# The hydrogen electrode on the vacuum scale, and defect levels on the redox scale

A defect calculation gives an electron level as an energy, and an electrochemical cell gives a potential against a hydrogen electrode. This guide derives the conversion between them, follows both band edges and redox levels as the pH changes, and applies the result to a model GaN electrode. At each stop, cover the lines below and write down your prediction first.

## 1. Premises and conventions

1. The elementary charge is $e>0$. Free energies are per particle.
2. The zero of electron energy is an electron at rest in vacuum just outside the surface of the aqueous solution. The electrostatic potential is zero at the same place. A bound level therefore has $E<0$.
3. The standard hydrogen electrode (SHE) is a metal in equilibrium with $\mathrm{H_2}$ gas of unit fugacity (standard pressure 1 bar) and $\mathrm{H^+}$ of unit activity, here at 298.15 K.
4. The pH is $-\log_{10}a$, with $a$ the proton activity. The surface potential of the solution is taken as independent of pH, and liquid-junction potentials are taken as zero.
5. Band edges and defect levels are those at the crystal surface in contact with the solution. A defect there keeps its bulk transition energy relative to the valence edge.

Premise 2 needs care when a level is known from a dry surface. Let $D$ be the potential inside the crystal minus that in the vacuum outside, where for the wet crystal "outside" means outside the solution.

> **Stop and predict.** Immersion raises $D$. Does the level move up or down on our scale?

An electron has charge $-e$, so a higher potential inside lowers its energy:

$$E=E_{\rm dry}-e\,(D_{\rm wet}-D_{\rm dry}).\tag{1}$$

The formulas below use $E$, not $E_{\rm dry}$.

## 2. What the free-energy cycle measures

At the hydrogen electrode, electrons in the metal take part in

$$\tfrac12\mathrm{H_2(g)}\rightleftharpoons \mathrm{H^+(aq)}+e^-(\text{metal}).$$

Equilibrium requires equal electrochemical potentials on the two sides:

$$\tfrac12\mu_{\rm H_2}=\tilde\mu_{\rm H^+}+E_{\rm SHE},\tag{2}$$

where $E_{\rm SHE}$ is the electrochemical potential, or Fermi level, of the metal's electrons.

Now consider a different process, which leaves the electron at rest in the vacuum outside the solution:

$$\tfrac12\mathrm{H_2(g)}\rightarrow \mathrm{H^+(aq)}+e^-(\text{vacuum}).$$

The electron contributes zero by premise 2, so the free energy of this process is

$$G=\tilde\mu_{\rm H^+}-\tfrac12\mu_{\rm H_2}.$$

> **Stop and predict.** Combine this with equation (2). What is $E_{\rm SHE}$ in terms of $G$?

The result is

$$E_{\rm SHE}=-G\equiv-eU_{\rm abs}.\tag{3}$$

The absolute potential $U_{\rm abs}$ is thus a positive voltage if the process costs free energy, and the electrode's Fermi level then lies below vacuum.

## 3. The three steps of the cycle

Free energy is a state function, so the process can be split into

$$\tfrac12\mathrm{H_2(g)}\xrightarrow{G_{\rm at}}\mathrm{H(g)}\xrightarrow{G_{\rm ion}}\mathrm{H^+(g)}+e^-(\text{vacuum}),\qquad \mathrm{H^+(g)}\xrightarrow{G_{\rm sol}}\mathrm{H^+(aq)},$$

with each gas in its ideal standard state at 1 bar. Addition gives

$$eU_{\rm abs}=G_{\rm at}+G_{\rm ion}+G_{\rm sol}.\tag{4}$$

The last term is the *real* solvation free energy: the proton starts in the vacuum outside the solution and crosses its surface, so the work against the surface potential is included. This matches the electron's reference point.

### Checking the ionisation step

The middle term can be derived. For a dilute ideal gas of particles with mass $m$, ground energy $\epsilon$ and degeneracy $g$, the one-particle partition function in volume $V$ is

$$z=\frac{gV}{h^3}e^{-\epsilon/kT}\int_0^\infty4\pi p^2e^{-p^2/2mkT}\,dp
=\frac{gV}{h^3}(2\pi mkT)^{3/2}e^{-\epsilon/kT}.$$

With $\mu=-kT\ln(z/N)$ and $V/N=kT/P$,

$$\mu=\epsilon-kT\ln\left[g\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{kT}{P}\right].\tag{5}$$

For atomic hydrogen we keep the electronic ground level, with electron-spin degeneracy 2. The bare proton has no electron-spin factor. The proton's own spin factor occurs in both species and cancels.

> **Stop and predict.** Does losing the electron-spin degeneracy make ionisation cost more or less free energy?

It costs more, because the factor 2 lowers the free energy of the atom. Subtracting equation (5) for H from that for $\mathrm{H^+}$ at equal pressure gives

$$G_{\rm ion}=I+kT\ln2+\tfrac32kT\ln\frac{m_p+m_e}{m_p}.\tag{6}$$

The ionisation energy $I$ follows from the nonrelativistic Coulomb problem. With $r$ in units of the Bohr radius and energy in hartrees, for infinite nuclear mass, the function $e^{-r}$ obeys

$$-\frac12\left(\frac{d^2}{dr^2}+\frac2r\frac{d}{dr}\right)e^{-r}-\frac1r e^{-r}=-\frac12e^{-r}.$$

It has no node, so it is the ground state, with energy $-E_h/2$. Replacing $m_e$ by the reduced mass scales the energy, so

$$I=\frac{E_h}{2}\,\frac{m_p}{m_p+m_e}.$$

At 298.15 K equation (6) gives 13.616 eV.

### Adding the steps

For the cycle we use these assumed inputs:

| Step | Free energy (eV) |
|---|---:|
| Atomisation, $G_{\rm at}$ | 2.11 |
| Ionisation, $G_{\rm ion}$ | 13.61 |
| Real solvation, $G_{\rm sol}$ | −11.28 |
| Sum, $eU_{\rm abs}$ | 4.44 |

The assumed ionisation input lies 0.006 eV below the value from equation (6). Using the latter would raise the sum by that amount. With the inputs as tabulated, $U_{\rm abs}$ is 4.44 V, and the SHE Fermi level is at −4.44 eV.

## 4. From an electron energy to a potential

A voltmeter with leads of the same metal measures the difference of electrostatic potential between those leads. Their chemical contributions are equal, so for an electrode with Fermi level $E_F$,

$$U=-\frac{E_F-E_{\rm SHE}}{e}.$$

> **Stop and predict.** Insert equation (3). Which signs appear in front of $E_F/e$ and $U_{\rm abs}$?

Both are negative:

$$U=-\frac{E_F}{e}-U_{\rm abs}.\tag{7}$$

A level at energy $E$ is assigned the potential of an electrode whose Fermi level coincides with it:

$$\boxed{U(E)=-\frac Ee-U_{\rm abs}}\tag{8}$$

There are two quick checks. At $E=-eU_{\rm abs}$ the potential is zero, as it must be for the SHE. Raising the electron energy by 1 eV lowers the potential by 1 V.

## 5. Which defect energy belongs in the formula?

Consider one defect in charge states $q$ and $q'$. Let $A_q$ contain its formation free energy apart from the electron reservoir, including the entropy of its internal states but not that of placing defects on sites. Removing $q$ electrons to a reservoir with Fermi level $E_F$ gives

$$F_q(E_F)=A_q+qE_F.\tag{9}$$

> **Stop and predict.** At what Fermi level are the two charge states equally favourable?

Setting $F_q=F_{q'}$ gives

$$E_D=\frac{A_q-A_{q'}}{q'-q}.\tag{10}$$

A bulk calculation usually reports the level from the valence edge $E_V$. Evaluating equation (9) at $E_F=E_V$ yields

$$\varepsilon(q/q')=\frac{F_q(E_V)-F_{q'}(E_V)}{q'-q}=E_D-E_V.\tag{11}$$

Thus the energy to insert into equation (8) is

$$E_D=E_V+\varepsilon(q/q').$$

To see why this is a redox potential, let $n=q-q'>0$. The state $q'$ then has $n$ more electrons and is the reduced state. For dilute defects sharing the same set of sites, the equilibrium concentrations obey

$$\frac{[D^{q'}]}{[D^q]}=e^{-(F_{q'}-F_q)/kT}
=e^{n(E_F-E_D)/kT}.$$

Equations (7) and (8) turn the energy difference into a potential difference:

$$\frac{[D^{q'}]}{[D^q]}=e^{-ne(U-U_D)/kT},\qquad
U_D=-\frac{E_V+\varepsilon}{e}-U_{\rm abs}.\tag{12}$$

This is the Nernst equation for the defect. The two states are equally populated at $U=U_D$, and a more positive electrode favours the oxidised one.

### Where a gap error goes

Suppose the conduction edge $E_C$ is fixed by alignment, while the defect is placed from the valence edge. Since $E_V=E_C-E_g$,

$$U_D=-\frac{E_C-E_g+\varepsilon}{e}-U_{\rm abs}.\tag{13}$$

> **Stop and predict.** The gap $E_g$ is underestimated, with $E_C$ and $\varepsilon$ held fixed. Which way does $U_D$ err?

The derivative $\partial U_D/\partial E_g$ is $1/e$. An underestimated gap makes $U_D$ too negative by the gap error divided by $e$. An error in $E_C$ enters with the opposite sign.

## 6. Changing the pH

### The hydrogen couple

At activity $a=10^{-\rm pH}$, the proton's electrochemical potential changes from its standard value by

$$kT\ln a=-kT\ln10\;{\rm pH}.$$

With $\mathrm{H_2}$ still at unit fugacity, equation (2) gives

$$E_{\rm H}=-eU_{\rm abs}+kT\ln10\;{\rm pH},\qquad
U_{\rm H}=-\frac{kT\ln10}{e}{\rm pH}.\tag{14}$$

The SHE itself stays at unit proton activity, so its zero does not move.

### The band edges of a hydroxylated surface

Take a model surface with $N_s$ proton sites per area, a fraction $\theta$ of them occupied. An empty site carries charge $-e/2$ and an occupied one $+e/2$. Let $\psi$ be the potential at this surface relative to the interior of the solution.

For independent sites the mixing free energy per site is $kT[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$. Its derivative with respect to $\theta$ is $kT\ln[\theta/(1-\theta)]$. Equality of the proton's electrochemical potential at the surface and in solution therefore requires

$$e\psi+kT\ln\frac{\theta}{1-\theta}
=kT\ln10\,({\rm pH}_z-{\rm pH}),\tag{15}$$

where ${\rm pH}_z$ is the pH at which $\psi=0$ and $\theta=1/2$.

The site charge is held by a constant capacitance $C$ per area, and the crystal's space charge is left out of this balance:

$$eN_s(\theta-\tfrac12)=C\psi.$$

Define $x=e\psi/kT$ and $b=CkT/(e^2N_s)$. Then $\theta=1/2+bx$, and differentiation of equation (15) gives

$$\frac{d\psi}{d{\rm pH}}=-\frac{kT\ln10}{e}\,
\frac1{1+b/[\theta(1-\theta)]}.\tag{16}$$

> **Stop and predict.** What happens when there are so many sites that a change of $\psi$ hardly changes $\theta$?

This is the limit $b\to0$ at fixed $\theta$ between 0 and 1. The last factor becomes 1, and

$$\frac{d\psi}{d{\rm pH}}=-\frac{kT\ln10}{e}.$$

If the potential step between the proton sites and the crystal is independent of pH, the crystal's potential follows $\psi$. An electron level then moves by $-e\,d\psi$:

$$\boxed{\frac{dE_C}{d{\rm pH}}=+kT\ln10,\qquad
\frac{dU_C}{d{\rm pH}}=-\frac{kT\ln10}{e}}\tag{17}$$

The valence edge and the defect level move equally, because their distances from $E_C$ are fixed. At 298.15 K the potential shift is −59.2 mV per pH unit.

To size the correction, assume a compact layer with relative permittivity 10 and thickness 0.4 nm, so that $C=\epsilon_r\epsilon_0/d$, and an assumed site density of 5 × 10¹⁴ cm$^{-2}$. At $\theta=1/2$ the factor in equation (16) is $1/(1+4b)$, which is 0.972. The shift in this model is thus slightly smaller than the limiting value.

## 7. Numerical illustration: a GaN conduction edge against $\mathrm{H^+/H_2}$

Consider a model GaN electrode whose hydroxylated surface follows the limit in equation (17). The inputs are:

- The band gap is 3.44 eV, a compiled value at 300 K (listed by Dahvyd Wing, 2021), used unchanged at 298.15 K.
- The conduction edge at pH 0 is assumed to lie at −3.9 eV, relative to vacuum outside the solution.
- A model acceptor has an assumed transition level $\varepsilon(0/-)$ at 1.0 eV above the valence edge.
- The solution has pH 7, and $\mathrm{H_2}$ has unit fugacity.

> **Stop and predict.** Relative to pH 0, will the gap between the conduction edge and the hydrogen level grow, shrink or stay the same?

It stays the same, because equations (14) and (17) contain the same shift. From pH 0 to pH 7, both energies rise by 0.414 eV. The conduction edge moves to

$$E_C({\rm pH})=E_C(0)+kT\ln10\;{\rm pH},$$

and equation (8) converts each level:

| Level at pH 7 | $E$ (eV) | $U$ against SHE (V) |
|---|---:|---:|
| Conduction edge | -3.49 | -0.95 |
| $\mathrm{H^+/H_2}$ | -4.03 | -0.41 |
| Acceptor $(0/-)$ | -5.93 | 1.49 |
| Valence edge | -6.93 | 2.49 |

The reduction $\mathrm{H^+(aq)}+e^-\rightarrow\frac12\mathrm{H_2(g)}$ has free energy $E_{\rm H}-E_F$ when the electron comes from a reservoir at $E_F$. For a reservoir at the conduction edge this is -0.54 eV, so the reaction is downhill. For a reservoir at the acceptor level it is 1.90 eV, so the reaction is uphill.

The electron energy $E$, relative to vacuum outside the solution, is plotted against pH for the four levels of the table, with $\mathrm{H_2}$ at unit fugacity and the temperature held at 298.15 K. The conduction edge at pH 0, the band gap and the acceptor's height above the valence edge are fixed at −3.9 eV, 3.44 eV and 1.0 eV. All four lines rise in parallel, so the hydrogen level stays below the conduction edge and above the acceptor level throughout the plotted range.

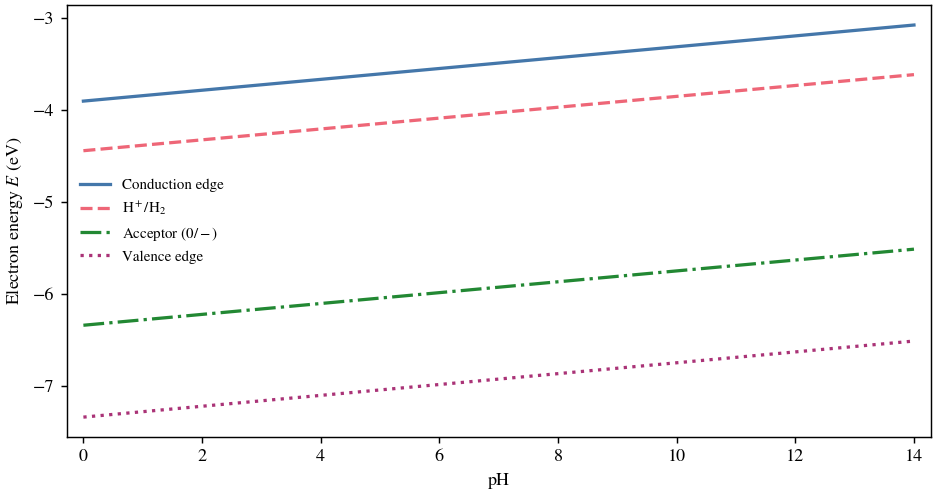

In this model the conduction edge therefore lies 0.54 eV above the $\mathrm{H^+/H_2}$ level, or equivalently 0.54 V to its negative side on the potential scale. That separation rests on the assumed conduction-edge position and the assumed cycle inputs.